Lecturer: A GaN layer grows on c-plane sapphire of thickness h_s = 400 µm. These readings were made up for the exercise, with independent standard errors:
h₁ = 40 µm: |κ₁| = 0.963 ± 0.005 m⁻¹
h₂ = 200 µm: |κ₂| = 2.12 ± 0.01 m⁻¹
Find the biaxial-modulus ratio m = M_film/M_sapphire and the mismatch strain |s|. Here s is the film's elastic strain on a flat, unstrained substrate, equal at both thicknesses.

Student: Impossible. Stoney's formula, |κ| = 6|s|me/h_s with e = h/h_s, contains only the product |s|m.

Lecturer: Then compute that product twice.

Student: 0.0642 % from the first reading, 0.0283 % from the second. They disagree by more than a factor of two.

Lecturer: So keep the finite thickness. Assume uniform, linearly elastic layers, isotropic in the plane, a bonded interface, free surfaces and small spherical bending. Measure lengths in h_s and stresses in M_sapphire, with z = 0 at the interface and the film at z > 0. The in-plane elastic strain is ε₀ + kz in the substrate and ε₀ + kz + s in the film, where |k| = |κ|h_s. Zero net force and zero net moment give

(1 + me)ε₀ + ½(me² − 1)k = −mes
½(me² − 1)ε₀ + ⅓(1 + me³)k = −½me²s

Eliminating ε₀:

|κ| = 6|s|me(1 + e)/(h_s D)
D = 1 + am + e⁴m², a = 4e + 6e² + 4e³

As e → 0, |κ|/e tends to Stoney's 6|s|m/h_s.

Student: Fine, but m now sits in numerator and denominator. Why should the answer be unique?

Lecturer: Define q = |κ|h_s/[6e(1 + e)], so that qD = |s|m for both readings. Equating the two gives

(q₂e₂⁴ − q₁e₁⁴)m² + (q₂a₂ − q₁a₁)m − (q₁ − q₂) = 0

For these data the first coefficient and q₁ − q₂ are both positive. The product of the roots is therefore negative, and one root is positive: m = 0.803. Then |s| = q₁D₁/m = 0.0998 %.

Equating qD for the two readings amounts to intersecting two curves: each shows the strain |s| = qD/m that one reading requires for a given m, with h_s = 400 µm and the measured thickness and curvature held fixed. The curve of the thicker film falls less steeply, so the two cross, and only the values of m and |s| at the crossing satisfy both readings.

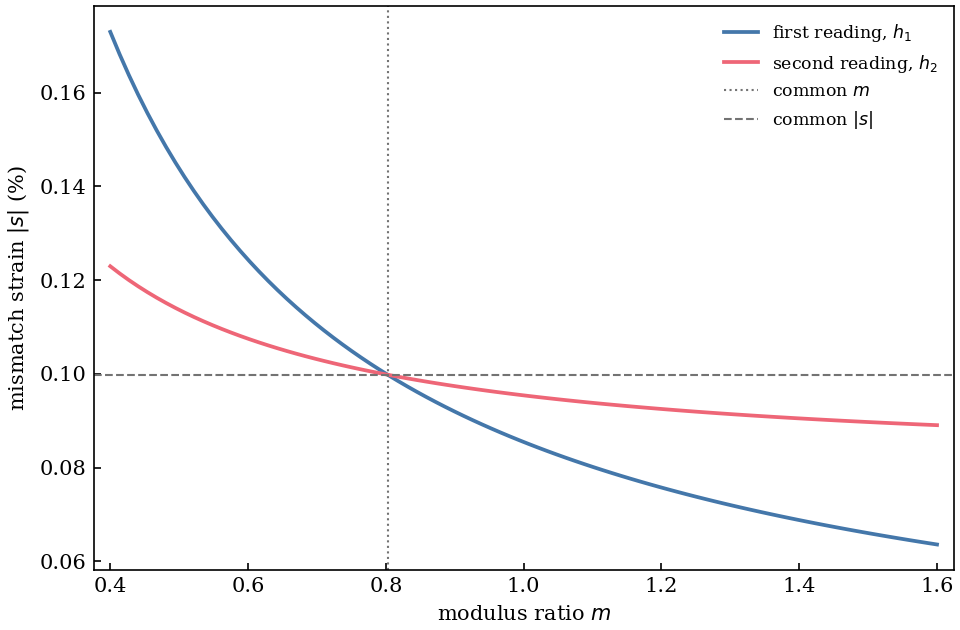

Student: The readings are good to about half a percent. So is m, surely?

Lecturer: Differentiate. With L = d ln D/d ln m = (am + 2e⁴m²)/D and δ = d ln|κ|, each reading obeys

δ = d ln|s| + (1 − L) d ln m

Solve the pair:

d ln m = (δ₁ − δ₂)/(L₂ − L₁)
d ln|s| = [(1 − L₁)δ₂ − (1 − L₂)δ₁]/(L₂ − L₁)

Here 1/(L₂ − L₁) = 1.99, so the errors in m are amplified. Adding independent contributions in quadrature, with thicknesses taken as exact:

m = 0.803 ± 0.011
|s| = (0.0998 ± 0.0007) %

Student: And the film's modulus in GPa?

Lecturer: Zero normal stress in sapphire gives M_sapphire = C₁₁ + C₁₂ − 2C₁₃²/C₃₃ = 606 GPa, from compiled values (C₁₁: Liu 2023; the others: Oses 2018). Taking these as exact, the exercise's film has M_film = mM_sapphire = 487 ± 7 GPa.

Student: Tensile or compressive?

Lecturer: Undetermined. Reversing s reverses κ, and the data give only |κ|.